# Widening a fast scanned line beam

**Task.** A line beam of wavelength 808 nm, width $L_1$ = 2 mm along the scan and length $w$ = 10 mm across it gives a dwell of 1 ms on silicon preheated to 700 K. The peak surface rise is to be 600 K. The width is then doubled at fixed scan speed $v$ and fixed $w$. Which laser power $P_2$ keeps the peak rise?

**Conventions and premises**

- $I$: irradiance, uniform over the beam. $P = I L w$: total power. $A$: absorptance. $t_d = L/v$: dwell.
- $\theta$: temperature rise above the preheat. $\theta_p$: its peak at the surface.
- The silicon is modelled as a half-space with constant conductivity $k$ and diffusivity $D$. Light is absorbed at the surface; there is no surface loss, no melting and no heat flow along the line.
- Fast scan: leading order in $D/(vL) \ll 1$.

Under these premises, derived below,

$$\theta_p = \frac{2AI}{k}\sqrt{\frac{D t_d}{\pi}} .$$

## Wrong attempt

*This attempt is wrong, and so is its answer.*

1. Doubling $L$ at fixed $v$ doubles $t_d$. With $I$ fixed, the peak rise grows from $\theta_p$ to $\sqrt2\,\theta_p$.
2. The laser still delivers $P_1$. At the new width the rise is proportional to power, so the excess is removed by
$$P_2 = \frac{P_1}{\sqrt2} \qquad \text{(wrong)}.$$

## Symptom

The energy absorbed per unit area is

$$E = A I t_d = \frac{AP}{wv} .$$

At fixed $w$ and $v$ it follows the power alone. The wrong answer therefore lowers $E$ by the factor $\sqrt2$.

Now count the heat needed. Under constant surface flux the half-space has one length scale, $\sqrt{Dt}$. At the end of the dwell the profile is $\theta_p\, f(z/\sqrt{D t_d})$, with the same function $f$ for both widths. The heat capacity per volume is $k/D$, so

$$E = \frac{k}{D}\,\theta_p\sqrt{D t_d}\int_0^\infty f(u)\,du \;\propto\; \theta_p\sqrt{t_d} .$$

The same peak after twice the dwell needs $\sqrt2$ times **more** energy. The attempt supplies less: a contradiction.

## Faulty line

"The laser still delivers $P_1$" in step 2.

Step 1 held $I$ fixed while $L$ doubled. Since $P = ILw$, the power in that step had already risen to $2P_1$. The rise $\sqrt2\,\theta_p$ belongs to $2P_1$, and the reduction must start there:

$$P_2 = \frac{2P_1}{\sqrt2} = \sqrt2\,P_1 .$$

## Mended derivation

**Reduction to one dimension.** Let $x$ be the distance behind the leading edge and $z$ the depth. In the beam frame the steady equation is

$$v\,\partial_x\theta = D(\partial_x^2+\partial_z^2)\theta .$$

With $\xi = x/L$ and $\zeta = z/\sqrt{DL/v}$,

$$\partial_\xi\theta = \frac{D}{vL}\,\partial_\xi^2\theta + \partial_\zeta^2\theta .$$

At leading order the first term on the right drops. With $t = x/v$, each surface point obeys the one-dimensional heat equation under a flux $q = AI$ lasting $t_d$.

**During the dwell.** The solution with zero initial rise and $-k\,\partial_z\theta = q$ at $z=0$ is

$$\theta(z,t) = \frac{q}{k}\left[2\sqrt{\frac{Dt}{\pi}}\,e^{-z^2/4Dt} - z\,\mathrm{erfc}\frac{z}{2\sqrt{Dt}}\right].$$

At the surface, $\theta(0,t) = (2q/k)\sqrt{Dt/\pi}$, which rises until $t=t_d$.

**After the dwell.** Superposing a flux $-q$ from $t_d$ onward gives

$$\theta(0,t) = \frac{2q}{k}\sqrt{\frac{D}{\pi}}\left(\sqrt t-\sqrt{t-t_d}\right),$$

which falls with $t$. The peak is thus at $t=t_d$, the trailing edge, and has the value stated above.

**One control variable throughout.** Insert $I = P/(Lw)$ and $t_d = L/v$ together:

$$\theta_p = \frac{2AP}{kw}\sqrt{\frac{D}{\pi vL}} .$$

For a change of width at fixed $v$ and $w$:

| Held fixed | Peak rise scales as |
|---|---|
| irradiance $I$ | $L^{1/2}$ |
| power $P$ | $L^{-1/2}$ |

Keeping $\theta_p$ fixed requires $P\propto\sqrt L$, hence

$$\boxed{P_2=\sqrt2\,P_1}$$

## Size of the error

Assumed model parameters: $k$ = 40 W/(m K), $D$ = 0.2 cm²/s, $A$ = 0.7. The scan speed is 2 m/s, and $vL_1/D$ = 200. The required peak rise fixes $P_1$ = 4300 W.

| At the doubled width | Wrong | Mended |
|---|---|---|
| power set (W) | 3040 | 6080 |
| peak rise obtained (K) | 300 | 600 |
| peak surface temperature (K) | 1000 | 1300 |

The wrong power is half the required one. In this model the surface peak falls short by 300 K.

The heat count under "Symptom" rests on the depth profile at the end of the dwell, plotted here for both widths at $v$ = 2 m/s, $w$ = 10 mm and $D$ = 0.2 cm²/s. With the mended power the wider beam gives the same surface rise of 600 K as the original one, but the heat reaches deeper, so the area under the curve, which is proportional to $E$, is larger. With the wrong power the rise is half the mended one at every depth.

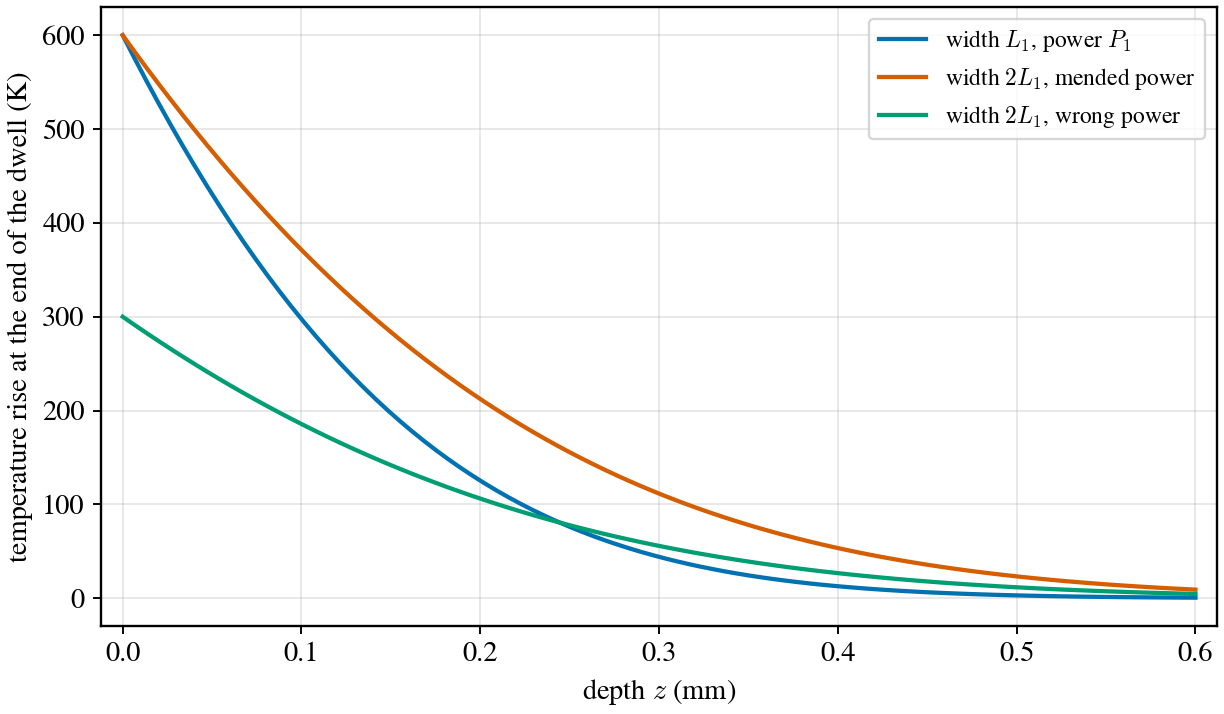

